\section*{How the second-order valence energy responds: a model of Tl $6p_{1/2}$}

\textbf{Question.} One electron occupies $6p_{1/2}$ outside a closed $6s^2$ core. In which direction, and by how much, does its second-order energy move when
\begin{enumerate}
\item the $6d$ level is lowered;
\item the $6s$ level is lowered;
\item the $6p$ spin--orbit splitting is widened at fixed centroid;
\item the quadrupole coupling is strengthened;
\item the $6p_{1/2}$ orbital couples more strongly in every integral;
\item the electron is moved to $6p_{3/2}$?
\end{enumerate}
Predict each shift first, then calculate it.

\subsection*{Second-order energy}

Take the no-pair Dirac--Coulomb Hamiltonian: instantaneous Coulomb repulsion among positive-energy orbitals. The orbitals and their energies $\varepsilon$ belong to the Dirac--Hartree--Fock potential $V^{N-1}$ of the closed core. Labels: $a,b$ for core orbitals; $m,n$ for orbitals outside the core, the valence orbital $v$ included; $w,x,y,z$ for any orbital. Define
\begin{equation}
g_{wxyz}=\Big\langle w(1)\,x(2)\Big|\frac{e^2}{4\pi\epsilon_0 r_{12}}\Big|y(1)\,z(2)\Big\rangle,
\qquad \tilde g_{wxyz}=g_{wxyz}-g_{wxzy}.
\end{equation}
The valence energy is the energy of the atom minus that of the closed-shell ion. A negative shift of it means more binding.

Put the perturbation in normal order with respect to the core. Its one-body part cancels against $V^{N-1}$, and its constant part is common to atom and ion. The remaining two-body part has zero expectation value in a state with one particle and no hole. Hence $E_v^{(1)}=0$.

The two-body part reaches two classes of states. In the first, $va\to mn$, the valence electron and one core electron are scattered. In the second, $ab\to mn$, the valence electron is a spectator. The second class gives the correlation energy of the ion, less the terms with $m=v$ or $n=v$, which the Pauli principle forbids. Subtracting the ion leaves $E_v^{(2)}=E_{\rm pol}+E_{\rm blk}$, a polarisation term and a blocking term:
\begin{equation}\label{eq:second}
E_{\rm pol}=\sum_{amn}\frac{g_{vamn}\,\tilde g_{mnva}}{\varepsilon_v+\varepsilon_a-\varepsilon_m-\varepsilon_n},
\qquad
E_{\rm blk}=-\sum_{abm}\frac{g_{abmv}\,\tilde g_{mvab}}{\varepsilon_a+\varepsilon_b-\varepsilon_m-\varepsilon_v}.
\end{equation}
Call each denominator $D$, and $-D$ the gap. Symmetrising in $m,n$ or in $a,b$ turns each numerator into $\frac12|\tilde g|^2$. For positive gaps, therefore, $E_{\rm pol}\le0\le E_{\rm blk}$.

\subsection*{Reduction in $jj$ coupling}

Write $[j]=2j+1$, and $\mu$ for magnetic quantum numbers. With large and small radial components $P,Q$, put $\rho_{wy}=P_wP_y+Q_wQ_y$ and
\begin{equation}
R_k(wxyz)=\frac{e^2}{4\pi\epsilon_0}\iint\rho_{wy}(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,\rho_{xz}(r_2)\,dr_1\,dr_2 .
\end{equation}
The reduced matrix element of the normalised spherical harmonic is
\begin{equation}
\langle w\|C^k\|y\rangle=(-1)^{j_w+1/2}\sqrt{[j_w][j_y]}
\begin{pmatrix}j_w&j_y&k\\-\frac12&\frac12&0\end{pmatrix}
\end{equation}
for even $l_w+l_y+k$, and zero otherwise. The multipole expansion and the Wigner--Eckart theorem give $g_{wxyz}=\sum_kJ_kX_k$, with
\begin{equation}
X_k(wxyz)=(-1)^k\langle w\|C^k\|y\rangle\langle x\|C^k\|z\rangle R_k(wxyz),
\end{equation}
\begin{equation}
J_k(wxyz)=\sum_q(-1)^{j_w-\mu_w+j_x-\mu_x+k-q}
\begin{pmatrix}j_w&k&j_y\\-\mu_w&q&\mu_y\end{pmatrix}
\begin{pmatrix}j_x&k&j_z\\-\mu_x&-q&\mu_z\end{pmatrix}.
\end{equation}
The energy is independent of $\mu_v$, so sum over $\mu_v$ and divide by $[j_v]$. Summed over all four $\mu$, the product $J_k(wxyz)J_{k'}(wxyz)$ gives $\delta_{kk'}/[k]$ by orthogonality. The product $J_k(wxyz)J_{k'}(wxzy)$ gives minus the $6j$ symbol below. Each numerator in \eqref{eq:second} becomes, for one set of subshells,
\begin{equation}\label{eq:jj}
\sum_k\frac{X_k(wxyz)^2}{[k][j_v]}
+\frac1{[j_v]}\sum_{kk'}
\begin{Bmatrix}j_w&j_y&k\\ j_x&j_z&k'\end{Bmatrix}
X_k(wxyz)\,X_{k'}(wxzy),
\end{equation}
where $wxyz=vamn$ or $abmv$. The first sum is the direct part and the second is the exchange part.

\subsection*{The model}

Keep five subshells: $6s$ as the core, and $6p_{1/2}$, $6p_{3/2}$, $6d_{3/2}$, $6d_{5/2}$ outside it. Take the two $d$ levels as degenerate and the radial integrals as independent of $j$. Six parameters remain, and all their values are assumed:
\begin{align*}
\Delta&=\varepsilon_{p_{1/2}}-\varepsilon_s=13\ \text{eV}, & U&=R_1(psdp)=4\ \text{eV},\\
W&=\varepsilon_d-\varepsilon_s=17\ \text{eV}, & B&=R_2(pspd)=2\ \text{eV},\\
\delta&=\varepsilon_{p_{3/2}}-\varepsilon_{p_{1/2}}=1\ \text{eV}, & G&=R_1(sspp)=6\ \text{eV}.
\end{align*}
They obey $0<\delta<\Delta<W$. Since $U$ and $B$ contain the same four orbitals, the sign of $UB$ does not depend on orbital phases. Every number below is a second-order result of this model and is not a value for real thallium.

For $v=6p_{1/2}$, parity and the triangle rules leave six channels. The first four rows belong to $E_{\rm pol}$ and list $m,n$. The last two belong to $E_{\rm blk}$ and list $m,v$.
\begin{center}
\begin{tabular}{lccccc}
orbitals & $k$ & $X_k$ & direct & exchange & gap\\ \hline
$d_{3/2},p_{1/2}$ & 1 & $-2\sqrt2U/3$ & $4U^2/27$ & $0$ & $W$\\
$d_{3/2},p_{3/2}$ & 1 & $-4U/3$ & $8U^2/27$ & $-2UB/15$ & $W+\delta$\\
$p_{3/2},d_{3/2}$ & 2 & $4B/5$ & $8B^2/125$ & $-2UB/15$ & $W+\delta$\\
$p_{3/2},d_{5/2}$ & 2 & $2\sqrt6B/5$ & $12B^2/125$ & $0$ & $W+\delta$\\ \hline
$p_{1/2},p_{1/2}$ & 1 & $-2G/3$ & $2G^2/27$ & $G^2/27$ & $2\Delta$\\
$p_{3/2},p_{1/2}$ & 1 & $-2\sqrt2G/3$ & $4G^2/27$ & $-4G^2/27$ & $2\Delta+\delta$
\end{tabular}
\end{center}
The $6j$ symbols are $1/4$ in rows two and three, $1/6$ in row five and $-1/3$ in row six. Row six sums to zero: the $6s^2$ pair has total angular momentum zero, which $p_{1/2}p_{3/2}$ cannot form. Adding the rows gives
\begin{equation}\label{eq:model}
E\equiv E^{(2)}_{6p_{1/2}}=-\frac{N_1}{W}-\frac{N_3}{W+\delta}+\frac{G^2}{18\Delta},
\end{equation}
\begin{equation}\label{eq:num}
N_1=\frac{4U^2}{27},\qquad
N_3=\frac{8U^2}{27}+\frac{4B^2}{25}-\frac{4UB}{15}
=\frac{5U^2}{27}+\frac4{25}\Big(B-\frac{5U}{6}\Big)^2 .
\end{equation}
Both numerators are positive for $U\ne0$. Call the three terms of \eqref{eq:model} $T_1$, $T_3$ and $E_{\rm blk}$. Then $T_1=-139.4$ meV and $T_3=-180.4$ meV, so $E_{\rm pol}=-319.8$ meV. With $E_{\rm blk}=153.8$ meV the total is $E=-166.0$ meV.

In each change below, the parameters not named stay fixed and the orbitals are again taken as Dirac--Hartree--Fock orbitals, so \eqref{eq:second} applies. The shift $K_i$ is the new second-order energy minus $E$; it excludes any shift of $\varepsilon_v$. For the predictions use one rule: a term loses the fraction of its magnitude by which its gap grows. In the predictions, set both polarisation gaps equal to $W$.

\subsection*{1. Lower $6d$ by $\eta_d=1$ eV}

\emph{Reasoning.} Blocking involves no $d$ orbital. Both polarisation gaps shrink, so the negative term grows and binding increases. Expect $K_1\approx E_{\rm pol}\,\eta_d/W=-18.8$ meV.

\emph{Calculation.} Put $W\to W-\eta_d$ in \eqref{eq:model}:
\begin{equation}
K_1=-\eta_d\left[\frac{N_1}{W(W-\eta_d)}+\frac{N_3}{(W+\delta)(W+\delta-\eta_d)}\right]=-19.3\ \text{meV}.
\end{equation}

\subsection*{2. Lower $6s$ by $\eta_s=1$ eV}

\emph{Reasoning.} Every gap grows. The deeper core is harder to polarise, which costs binding. It also has less pair correlation to be blocked, which gains binding. Here $E_{\rm blk}$ is the smaller term, but it loses the larger fraction because $\Delta<W$. The two shifts compete:
\begin{equation}
K_2\approx\eta_s\left(\frac{|E_{\rm pol}|}{W}-\frac{E_{\rm blk}}{\Delta}\right)=7.0\ \text{meV}.
\end{equation}
Expect less binding, by less than half the magnitude of $K_1$.

\emph{Calculation.} Put $W\to W+\eta_s$ and $\Delta\to\Delta+\eta_s$:
\begin{equation}
K_2=\eta_s\left[\frac{N_1}{W(W+\eta_s)}+\frac{N_3}{(W+\delta)(W+\delta+\eta_s)}-\frac{G^2}{18\Delta(\Delta+\eta_s)}\right].
\end{equation}
Polarisation contributes $17.2$ meV and blocking $-11.0$ meV, so $K_2=6.3$ meV.

The initial slope changes sign at $G=G_c$, while $E$ itself changes sign at $G=G_0$:
\begin{equation}
G_c^2=18\Delta^2\left[\frac{N_1}{W^2}+\frac{N_3}{(W+\delta)^2}\right],\qquad G_0^2=18\Delta\,|E_{\rm pol}|.
\end{equation}
Because $\Delta<W$, we have $G_c<G_0$; the values are $7.45$ eV and $8.65$ eV. Between them $E$ is negative, yet a small lowering of $6s$ makes it more negative. Larger gaps thus need not reduce $|E|$.

\subsection*{3. Widen the $6p$ splitting by $\sigma=0.5$ eV}

\emph{Reasoning.} The centroid has weights 2 and 4, so $6p_{1/2}$ falls by $2\sigma/3$ and $6p_{3/2}$ rises by $\sigma/3$. The term $T_1$ stays put, because $6p_{1/2}$ is occupied before and after the scattering. The gap of $T_3$ grows by $\sigma$, which weakens the attraction. The blocked pair $6p_{1/2}^2$ comes closer to $6s^2$, which strengthens the repulsion. Both shifts are positive:
\begin{equation}
K_3\approx\sigma\left(\frac{|T_3|}{W}+\frac{2E_{\rm blk}}{3\Delta}\right)=9.3\ \text{meV}.
\end{equation}

\emph{Calculation.} Put $\delta\to\delta+\sigma$ and $\Delta\to\Delta-2\sigma/3$:
\begin{equation}
K_3=\sigma\left[\frac{N_3}{(W+\delta)(W+\delta+\sigma)}+\frac{G^2}{27\Delta(\Delta-2\sigma/3)}\right]=8.9\ \text{meV}.
\end{equation}
Correlation takes back 2.7 percent of the zeroth-order lowering $2\sigma/3$.

\subsection*{4. Raise $B$ by $\beta=0.2$ eV}

\emph{Reasoning.} The direct parts are squares, so they predict more binding. But the pair $p_{3/2}d_{3/2}$ is reached by two routes. In the dipole route $p\to d$ and $s\to p$; in the quadrupole route $p\to p$ and $s\to d$. Exchange makes them interfere destructively for $UB>0$. Per unit of $B$, the direct part of $N_3$ gains $8B/25$ and the exchange part loses $4U/15$. The loss wins for $B<5U/6$, which holds here. Expect less binding:
\begin{equation}
K_4\approx\frac{8\beta}{25W}\Big(\frac{5U}{6}-B\Big)=5.0\ \text{meV}.
\end{equation}

\emph{Calculation.} Put $B\to B+\beta$ in \eqref{eq:num}:
\begin{equation}
K_4=\frac{4\beta}{25(W+\delta)}\Big(\frac{5U}{3}-2B-\beta\Big)=4.4\ \text{meV}.
\end{equation}
The direct parts alone would give $-7.5$ meV, the opposite sign. By \eqref{eq:num}, binding is weakest at $B=5U/6=3.33$ eV.

Compared with the direct parts alone, which give more binding for every $\beta>0$, the full shift $K_4$ starts in the opposite direction, as the linear prediction says. The figure shows all three against $\beta$, starting from $B=2$ eV with $U=4$ eV, $W=17$ eV and $\delta=1$ eV fixed. The full shift falls away from the prediction, peaks at $\beta=1.33$ eV and turns negative beyond $\beta=2.67$ eV, where the direct gain overtakes the exchange loss.

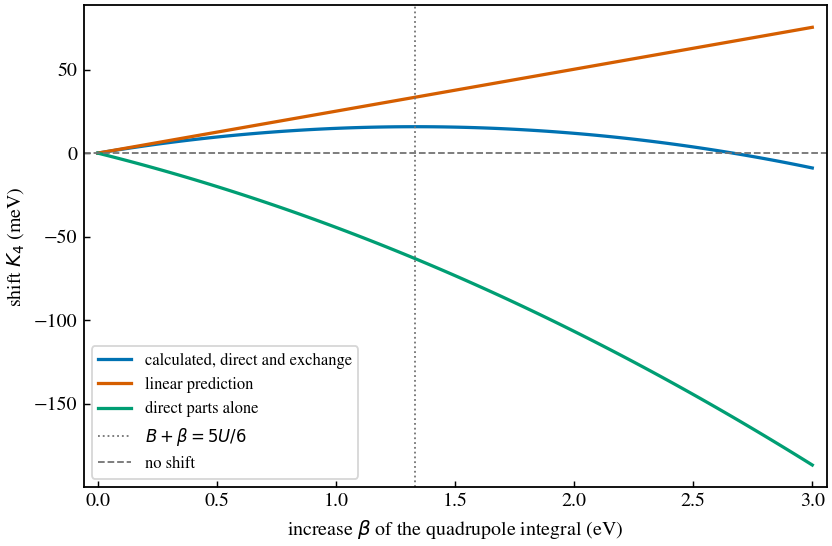

\subsection*{5. Strengthen the coupling of $6p_{1/2}$}

Relax the $j$ independence: multiply each radial integral by $f=1.05$ for every $6p_{1/2}$ orbital it contains.

\emph{Reasoning.} Count the orbitals. The integrals in $T_1$ and $E_{\rm blk}$ contain $6p_{1/2}$ twice, so these terms scale as $f^4$. Those in $T_3$ contain it once, so $T_3$ scales as $f^2$. Row six still vanishes, since its direct and exchange parts share one integral. With the assumed values, $T_1+E_{\rm blk}=14.4$ meV is less than a tenth of $|T_3|$. So $T_3$ decides, despite its lower power, and binding increases:
\begin{equation}
K_5\approx(f-1)\left[4(T_1+E_{\rm blk})+2T_3\right]=-15.2\ \text{meV}.
\end{equation}

\emph{Calculation.} With the full powers,
\begin{equation}
K_5=(f^4-1)(T_1+E_{\rm blk})+(f^2-1)\,T_3=-15.4\ \text{meV}.
\end{equation}

\subsection*{6. Move the electron to $6p_{3/2}$}

\emph{Reasoning.} At $\delta=0$ the model has no spin dependence. The summed numerators of each term are therefore the same for both values of $j_v$, and the gaps decide the sign. The polarisation gaps change from $W$ and $W+\delta$ to $W-\delta$ and $W$, so the attraction grows. The blocked pair is now $6p_{3/2}^2$, with the larger gap $2(\Delta+\delta)$, so the repulsion falls. Both shifts are negative:
\begin{equation}
K_6\approx-\delta\left(\frac{|E_{\rm pol}|}{W}+\frac{E_{\rm blk}}{\Delta}\right)=-30.6\ \text{meV}.
\end{equation}

\emph{Calculation.} Evaluate \eqref{eq:jj} with $j_v=3/2$ and sum over both $d$ subshells. Final pairs containing $p_{1/2}$ give $4U^2/27+2B^2/25-2UB/15=N_3/2$. Those containing $p_{3/2}$ give $8U^2/27+2B^2/25-2UB/15=N_1+N_3/2$. The blocking numerator is again $G^2/9$. Thus
\begin{equation}
E^{(2)}_{6p_{3/2}}=-\frac{N_3/2}{W-\delta}-\frac{N_1+N_3/2}{W}+\frac{G^2}{18(\Delta+\delta)}=-193.6\ \text{meV},
\end{equation}
which coincides with \eqref{eq:model} at $\delta=0$. Subtracting,
\begin{equation}
K_6=-\frac{N_3}{2}\left[\frac1{W-\delta}+\frac1W-\frac2{W+\delta}\right]-\frac{G^2\delta}{18\Delta(\Delta+\delta)}=-27.6\ \text{meV}.
\end{equation}
With $j$-independent integrals, correlation narrows the fine-structure interval of the model from $1$ eV to $\delta+K_6=0.972$ eV.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lccc}
change & predicted (meV) & calculated (meV) & percent of $|E|$\\ \hline
1. $6d$ lower & $-18.8$ & $-19.3$ & $-11.6$\\
2. $6s$ lower & $7.0$ & $6.3$ & $3.8$\\
3. splitting wider & $9.3$ & $8.9$ & $5.4$\\
4. $B$ larger & $5.0$ & $4.4$ & $2.6$\\
5. $6p_{1/2}$ coupling stronger & $-15.2$ & $-15.4$ & $-9.3$\\
6. $v=6p_{3/2}$ & $-30.6$ & $-27.6$ & $-16.6$
\end{tabular}
\end{center}
Each prediction has the calculated sign and lies within one fifth of the calculated value. In changes 1, 3 and 6 all contributions move the same way, so these signs hold for any nonzero integrals of the model while the gaps stay positive. In changes 2, 4 and 5 contributions compete. Their initial slopes have the signs of $G_c^2-G^2$, $5U/6-B$ and $2(T_1+E_{\rm blk})+T_3$, respectively.